Electrode screening limit on capacitance density

Worked problem: a 3 nm Al₂O₃ film between degenerately doped silicon plates

PROBLEM

A parallel-plate capacitor has an Al₂O₃ film of thickness t = 3 nm between two identical n-type silicon plates. The temperature is T = 300 K, and each plate holds n = 2 × 10²⁰ cm⁻³ mobile electrons, neutralised by fixed, uniformly distributed donors.

Material data:

• Film: relative permittivity 11.614. This is the compiled static value for corundum along its c axis (Stokey 2021, temperature not stated). The model film is corundum with its c axis normal to the plates, and it is assumed to keep this bulk value at 3 nm and at T.
• Plates: relative permittivity 11.7, the compiled static value for silicon at 300 K (Ioffe Institute). The model assigns it to everything in the plate except the mobile electrons.
• Electrons in the plates: one isotropic parabolic band with an assumed density-of-states mass m* = 1.1 mₑ. The numerical results below are therefore those of a model plate.

Questions:

(a) Derive the capacitance per area C/A for plates with screening lengths λ₁, λ₂ and permittivities ε₁, ε₂.
(b) Find the screening length of the plates.
(c) Find C/A, and compare it with the value for perfectly screening plates.
(d) Find the upper limit of C/A for these plates. Can a thinner or more polarizable film reach 150 fF/µm²?
(e) Check that a bias of 10 mV keeps the plates in the linear regime.

PREMISES AND CONVENTIONS

The symbols ε, ε₁ and ε₂ denote absolute permittivities, that is, relative permittivity times ε₀. All are positive. The elementary charge is q > 0, so an electron carries −q.

The film contains no charge and passes no current. The interfaces carry no sheet charge. Each plate is much thicker than its screening length and is treated as a half-space. The signal is slow enough for the electrons in each plate to stay in equilibrium with each other. Their density depends on the local potential, and its change is kept to first order.

Because the plates are identical and there is no fixed charge in the film or at the interfaces, the potential is flat at zero bias. For unlike plates, the derivation in (a) applies to changes about a bias at which both plates are flat.

SOLUTION

(a) Capacitance per area

Step 1: response of one plate.

Let s be the distance from the film interface into plate i, and let δφ(s) be the potential there minus the potential deep inside the plate. In equilibrium the electrochemical potential μ − qφ is uniform across the plate. Here μ is the chemical potential measured from the local band edge. Hence

δμ = q δφ.

The electron density changes by δn = (dn/dμ) δμ, so the charge density is

ρ = −q δn = −q² (dn/dμ) δφ.

Poisson's equation, d²δφ/ds² = −ρ/εᵢ, becomes

d²δφ/ds² = δφ/λᵢ², with λᵢ² = εᵢ / [q² (dn/dμ)].

The solution that vanishes deep inside the plate is

δφ(s) = δφ(0) exp(−s/λᵢ).

Step 2: charge and potential drop.

The charge per area in the plate is the integral of ρ = −(εᵢ/λᵢ²) δφ over s from 0 to ∞:

Qᵢ = −εᵢ δφ(0)/λᵢ, so δφ(0) = −Qᵢ λᵢ/εᵢ.

Let plate 1 carry +σ and plate 2 carry −σ. In plate 1 the interface lies below the interior by σλ₁/ε₁. In plate 2 the interface lies above the interior by σλ₂/ε₂.

Step 3: the film.

By Gauss's law the displacement in the film is σ, directed from plate 1 to plate 2. The field is σ/ε, and the potential falls by σt/ε.

Step 4: sum of the drops.

Going from the interior of plate 1 to the interior of plate 2, all three drops have the same sign:

V = σ (λ₁/ε₁ + t/ε + λ₂/ε₂).

With C/A = σ/V this gives

A/C = t/ε + λ₁/ε₁ + λ₂/ε₂.

The screening terms have a direct geometric meaning. The charge density in plate i is proportional to exp(−s/λᵢ), so its mean depth is λᵢ. Each plate thus adds the inverse capacitance of a layer of thickness λᵢ and permittivity εᵢ.

Energy check.

In plate 1 the field is (σ/ε₁) exp(−s/λ₁) in magnitude. Its energy per area is

∫ ½ ε₁ (field)² ds = σ²λ₁/(4ε₁).

Changing the electron density also costs free energy. To second order this is ½(δn)²/(dn/dμ) per volume, which equals ½ρ²λ₁²/ε₁. Its integral is again σ²λ₁/(4ε₁). The first-order terms of the two identical plates cancel, because one plate gains the electrons that the other loses.

Each plate therefore stores σ²λᵢ/(2εᵢ), half in the field and half in the electrons. Adding the film energy σ²t/(2ε) gives ½σ²(A/C), the work per area needed to charge the capacitor.

(b) Screening length of the plates

Step 1: position of the Fermi level.

Let η be the Fermi energy measured from the band edge, divided by kT. Counting two spin states for each wave vector in a parabolic band gives

n = N_c F½(η), with N_c = 2 [m*kT/(2πħ²)]^(3/2).

The Fermi–Dirac integrals are normalised as

Fⱼ(η) = [1/Γ(j+1)] ∫₀^∞ xʲ / [1 + exp(x − η)] dx, for j > −1.

For the model plate, N_c = 2.90 × 10¹⁹ cm⁻³. Solving F½(η) = n/N_c = 6.91 gives η = 4.18. The Fermi level lies 108 meV above the band edge, inside the band, so the plate is degenerate.

Step 2: density response.

Since dF½/dη = F₋½ and dμ = kT dη,

dn/dμ = N_c F₋½(η)/(kT) = 2.51 × 10²¹ eV⁻¹ cm⁻³.

Step 3: screening length.

Write ε_s for the plate permittivity, 11.7 ε₀. Then

λ = √{ε_s / [q² (dn/dμ)]} = 0.508 nm.

The units work out as follows: ε_s is in C V⁻¹ m⁻¹ and q²(dn/dμ) is in C V⁻¹ m⁻³, so the ratio is in m².

(c) Capacitance density at 3 nm

The film contributes

t/ε = 3 nm / (11.614 ε₀) = 0.0292 µm²/fF.

Each plate contributes

λ/ε_s = 0.508 nm / (11.7 ε₀) = 0.00490 µm²/fF.

With two identical plates,

A/C = t/ε + 2λ/ε_s = 0.0390 µm²/fF,

C/A = 25.7 fF/µm².

Perfectly screening plates have λ = 0 and give ε/t = 34.3 fF/µm². Screening in the model plates lowers the capacitance density by 25.1 % from that value.

(d) The limit set by the plates

Since t/ε is positive, every film obeys

C/A < 1/(λ₁/ε₁ + λ₂/ε₂).

The bound is approached as t/ε → 0, whether t shrinks or ε grows. For two identical plates it becomes

(C/A)_lim = ε_s/(2λ) = 102 fF/µm².

The 3 nm capacitor reaches 25.1 % of this limit.

Diminishing returns.

Halving t at fixed ε and doubling ε at fixed t have the same effect, because both halve t/ε. Either change multiplies C/A by 1.60, whereas perfectly screening plates would give a factor of 2.

The capacitance density equals half its limit when the film term equals the two plate terms together:

t_half = 2λ ε/ε_s = 1.01 nm.

Below this thickness the plates contribute more to A/C than the film does.

The target.

Solving the capacitance formula for the film thickness gives

t = ε [(A/C)_target − 2λ/ε_s].

For 150 fF/µm² the right-hand side is −0.322 nm. A negative thickness means that no film with positive permittivity meets the target between these plates.

Capacitance density C/A is plotted against film thickness t on logarithmic axes, with the film permittivity fixed at 11.614 ε₀ and the screening length of the model plates at 0.508 nm. As the film thins, the curve for perfectly screening plates rises through the target, while the curve for the model plates levels off towards its limit of 102 fF/µm², below the target.

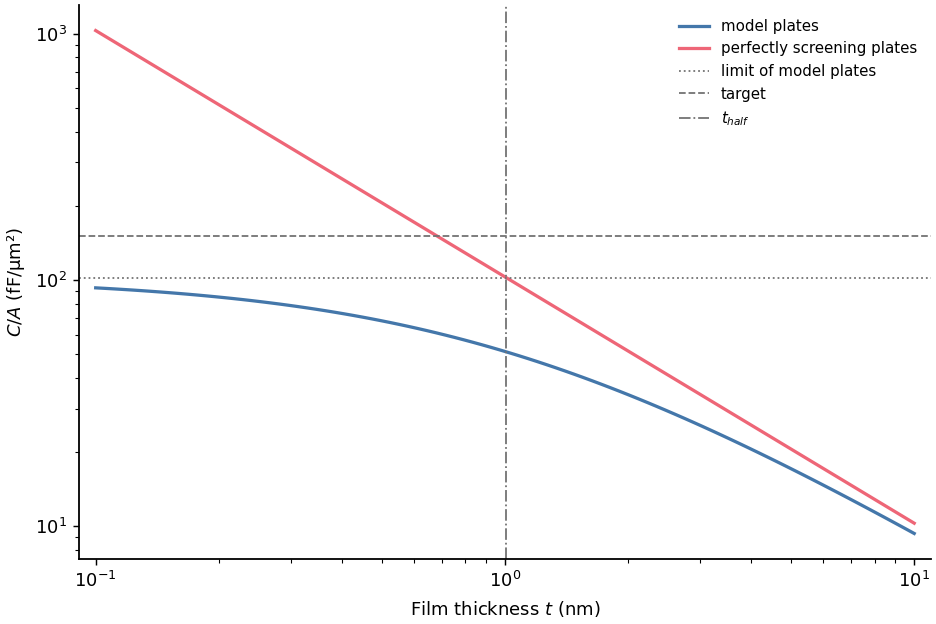

The plates themselves must change. At fixed ε_s, the target requires

λ < ε_s / [2 (C/A)_target] = 0.345 nm.

This condition is necessary for any film. The film must then also be thin or polarizable enough to fit its own t/ε into the remainder.

(e) Linear-response check

At V = 10 mV the charge per area is σ = (C/A)V, which corresponds to 1.60 × 10¹¹ electrons per cm². The voltage divides as follows:

• film: σt/ε = 7.49 mV
• each plate: σλ/ε_s = 1.26 mV

The potential change in a plate is largest at the interface. There it shifts η by

u = qσλ/(ε_s kT) = 0.0486,

upward in the negative plate, which gains electrons, and downward in the positive plate, which loses them.

The linear formula predicts a density change of magnitude N_c u F₋½(η). Evaluating the full expression N_c[F½(η ± u) − F½(η)] at the same potential gives:

• negative plate: a change larger than the linear one by 0.32 %
• positive plate: a change smaller than the linear one by 0.33 %

Both differences are below 1 %, so the linear density response holds to that accuracy at the interfaces for this bias.

ANSWERS

(a) A/C = t/ε + λ₁/ε₁ + λ₂/ε₂
(b) λ = 0.508 nm
(c) C/A = 25.7 fF/µm², against 34.3 fF/µm² for perfectly screening plates
(d) Limit 102 fF/µm²; the target of 150 fF/µm² is out of reach for these plates
(e) At 10 mV the density changes at both interfaces agree with linear response to better than 1 %